Inferring pad and slurry parameters from the initial slope of a Stribeck curve

The Stribeck curve is the friction coefficient f, shear force divided by normal load, plotted against the Hersey number N = μU/P. Here μ is the slurry viscosity, U the sliding speed and P the nominal pressure, so that N is a length. We use the low-speed end of this curve to infer how the load is shared between slurry and pad asperities, and then follow the errors of the readings into the result.

The data

An oxide wafer is polished with a fumed-silica slurry on a conditioned polyurethane pad. All readings are made for this exercise and rounded as data are. What is inferred from them belongs to the model below, not to a real pad or slurry.

The viscosity is μ = 2.00 ± 0.06 mPa·s. With the pad at rest, the mean gap between pad and wafer is h₁ = 20.4 µm at P₁ = 20 kPa and h₂ = 15.9 µm at P₂ = 50 kPa, each with a standard error σh = 0.3 µm. A speed sweep at P₁ gives five friction coefficients, each with a standard error σf = 0.002:

U (m/s)    N (nm)    f
0.2    20    0.441
0.4    40    0.429
0.6    60    0.423
0.8    80    0.414
1.0    100    0.403

The errors are independent, and pressures and speeds are taken as error-free.

The model

Assume steady sliding, a Newtonian slurry of constant viscosity and a single mean gap h. The fluid carries the pressure cμUL/h² and the asperities carry P₀ exp(−h/s):

P = cμUL/h² + P₀ exp(−h/s).   (1)

Here s is the decay length of the asperity pressure, P₀ > P is its prefactor, and c is a positive dimensionless constant. The length over which fluid pressure builds is an assumed L = 2 mm. Since c and L enter as a product, we write ℓ = cL.

The asperities, together with the silica particles under them, slide with a constant boundary friction coefficient fb. The fluid adds a shear stress μU/h over the whole nominal area. The total shear stress is therefore fb P₀ exp(−h/s) + μU/h. The four unknowns are s, P₀, fb and ℓ.

The initial slope

At rest the asperities carry everything, and (1) gives the contact gap

hc = s ln(P₀/P).   (2)

The right side of (1) decreases with h and increases with U, so each speed has a single gap, and h > hc once the pad moves. Dividing (1) by P gives the share φ of the load carried by the fluid:

φ = ℓN/h² = 1 − exp[−(h − hc)/s].   (3)

Dividing the shear stress by P gives

f = fb(1 − φ) + N/h = fb − N(fb ℓ/h² − 1/h).   (4)

For small N, (3) yields h = hc − s ln(1 − φ) = hc + sℓN/hc² + O(N²). The derivative of the last bracket in (4) with respect to h is −(2fb ℓ − h)/h³. Expanding that bracket about hc gives

f = fb − SN + QN² + O(N³),   (5)

S = fb ℓ/hc² − 1/hc,   Q = sℓ(2fb ℓ − hc)/hc⁵.   (6)

The initial slope is −S. The first term of S is the friction removed by unloading the asperities, and the second is the viscous drag added. Friction initially falls with speed if fb cL > hc. If fb cL ≤ hc, the last bracket in (4) is negative for every h > hc, and friction exceeds fb at every nonzero speed.

Solving the first of (6) for ℓ gives the inversion formula

ℓ = hc(1 + S hc)/fb.   (7)

The initial line fixes fb and S but leaves hc open: for S > 0, any gap paired with the ℓ from (7) gives the same line. The gap readings supply the missing information.

Step 1: the pad

Write (2) at both pressures and let Λ = ln(P₂/P₁). Then

s = Λ⁻¹(h₁ − h₂),   ln(P₀/P₁) = Λh₁/(h₁ − h₂).   (8)

The readings give s = 4.9 µm and P₀ = 1.3 MPa. For the speed sweep, hc = h₁.

Step 2: a straight line

Fit f = a − bN to the n = 5 points by least squares. Let Nm and fm be the mean values and D = Σ(Nᵢ − Nm)². Then

b = −Σ(Nᵢ − Nm)fᵢ/D,   a = fm + bNm.   (9)

This gives a = 0.4493 and b = 0.455 µm⁻¹. Using them for fb and S in (7) gives a first estimate ℓ = 0.467 mm.

Step 3: removing the curvature

The term QN² in (5) biases the line. To see by how much, write

N² = Nm² + 2Nm(N − Nm) + (N − Nm)².

Our points lie symmetrically about Nm, so the last term contributes its mean D/n and no slope. A line fitted to N² thus has slope 2Nm and intercept D/n − Nm². Subtracting QNᵢ² from each reading and fitting again gives

S = b + 2QNm,   fb = a + Q(Nm² − D/n).   (10)

We apply this correction once, with Q = 0.26 µm⁻² from (6) and the first estimates. The results are S = 0.486 µm⁻¹, fb = 0.4500 and, from (7), ℓ = 0.495 mm.

As a check, put these parameters into (3), solve numerically for h at each speed, and evaluate (4) without expansion. A line fitted to these five model values has b = 0.452 µm⁻¹, within a fifth of a standard error of the b of the data; that standard error is derived next. The squared residuals between model and readings, divided by σf², sum to 2.1 for three degrees of freedom. At the highest speed the fluid carries 11% of the load.

The Hersey number N is varied in the figure at fixed P₁ = 20 kPa, and the five readings of f are compared with the unexpanded model and its initial line fb − SN, for fb = 0.4500 and S = 0.486 µm⁻¹. The model follows the readings and bends gradually above the initial line as N grows. This curvature is why a straight line fitted to the sweep underestimates S.

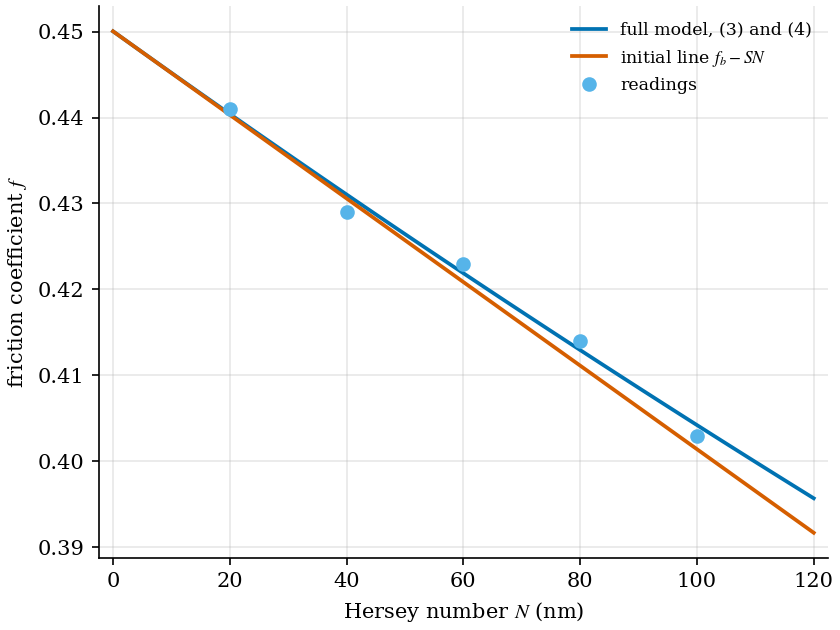

How the errors carry through

We propagate errors to first order and hold the subtracted amounts QNᵢ² fixed. A prefix δ denotes the error of a quantity and σ its standard error.

Differentiating (8) with respect to both gaps and adding in quadrature gives

σ(s) = √2 σh/Λ,   σ(ln P₀) = Λσh √(h₁² + h₂²)/(h₁ − h₂)².

Thus s = 4.9 ± 0.5 µm, and one standard error in ln P₀ is a factor of 1.4 in P₀. The square of the gap difference stands in the denominator because P₀ is an extrapolation to zero gap. Formula (7) uses h₁ directly and does not contain P₀.

In (9) the weights Nᵢ − Nm sum to zero, so b and fm are uncorrelated. Their standard errors are σf/√D = 0.032 µm⁻¹ and σf/√n. The curvature correction to the slope, 0.031 µm⁻¹, is about one such standard error. Since δfb = δfm + Nm δb,

σ(fb) = σf √(1/n + Nm²/D) = 0.0021.

A viscosity error stretches the whole N axis. It leaves fb unchanged and contributes −S δμ/μ to δS. Combined with the scatter, it gives σ(S) = 0.035 µm⁻¹.

Now set x = S h₁, which equals 9.92. The logarithmic differential of (7) is

δℓ/ℓ = [(1 + 2x)/(1 + x)] δh₁/h₁ + [h₁/(1 + x)] δS − δfb/fb.

The errors δS and δfb both contain δb, so they must be split into independent parts before squaring:

δℓ/ℓ = [(1 + 2x)/(1 + x)] δh₁/h₁ + [h₁/(1 + x) − Nm/fb] δb − δfm/fb − [x/(1 + x)] δμ/μ.   (11)

The four terms of (11) contribute the following relative standard errors to ℓ:

Gap h₁: 2.8%
Fitted slope b: 5.5%
Mean friction fm: 0.2%
Viscosity μ: 2.7%
Sum in quadrature: 6.7%

The result is ℓ = 0.495 ± 0.033 mm, or c = 0.247 ± 0.017 for the assumed L. The slope is the largest source of error. Repeating the sweep k times divides the two friction terms by √k, but the gap and viscosity terms remain and set a floor of 3.9%.

What the parameters predict

By (7), fb ℓ/hc = 1 + x = 10.9 at P₁. The condition for falling friction is met, and viscous drag cancels 9.2% of the initial reduction due to unloading.

At P₂, where no sweep was made, (6) and (7) predict

S₂ = h₁(1 + S h₁)/h₂² − 1/h₂,

δS₂ = (h₁/h₂)² δS + (1 + 2x) δh₁/h₂² − (1 + 2S₂h₂) δh₂/h₂².

Adding the three independent terms in quadrature gives S₂ = 0.82 ± 0.07 µm⁻¹. The curve against N is steeper at the higher pressure. Against speed, the initial slope is df/dU = −μS/P, which is −0.049 s/m at P₁ and −0.033 s/m at P₂. Because P grows by a larger factor than S, the friction coefficient of this model is less sensitive to speed at the higher pressure.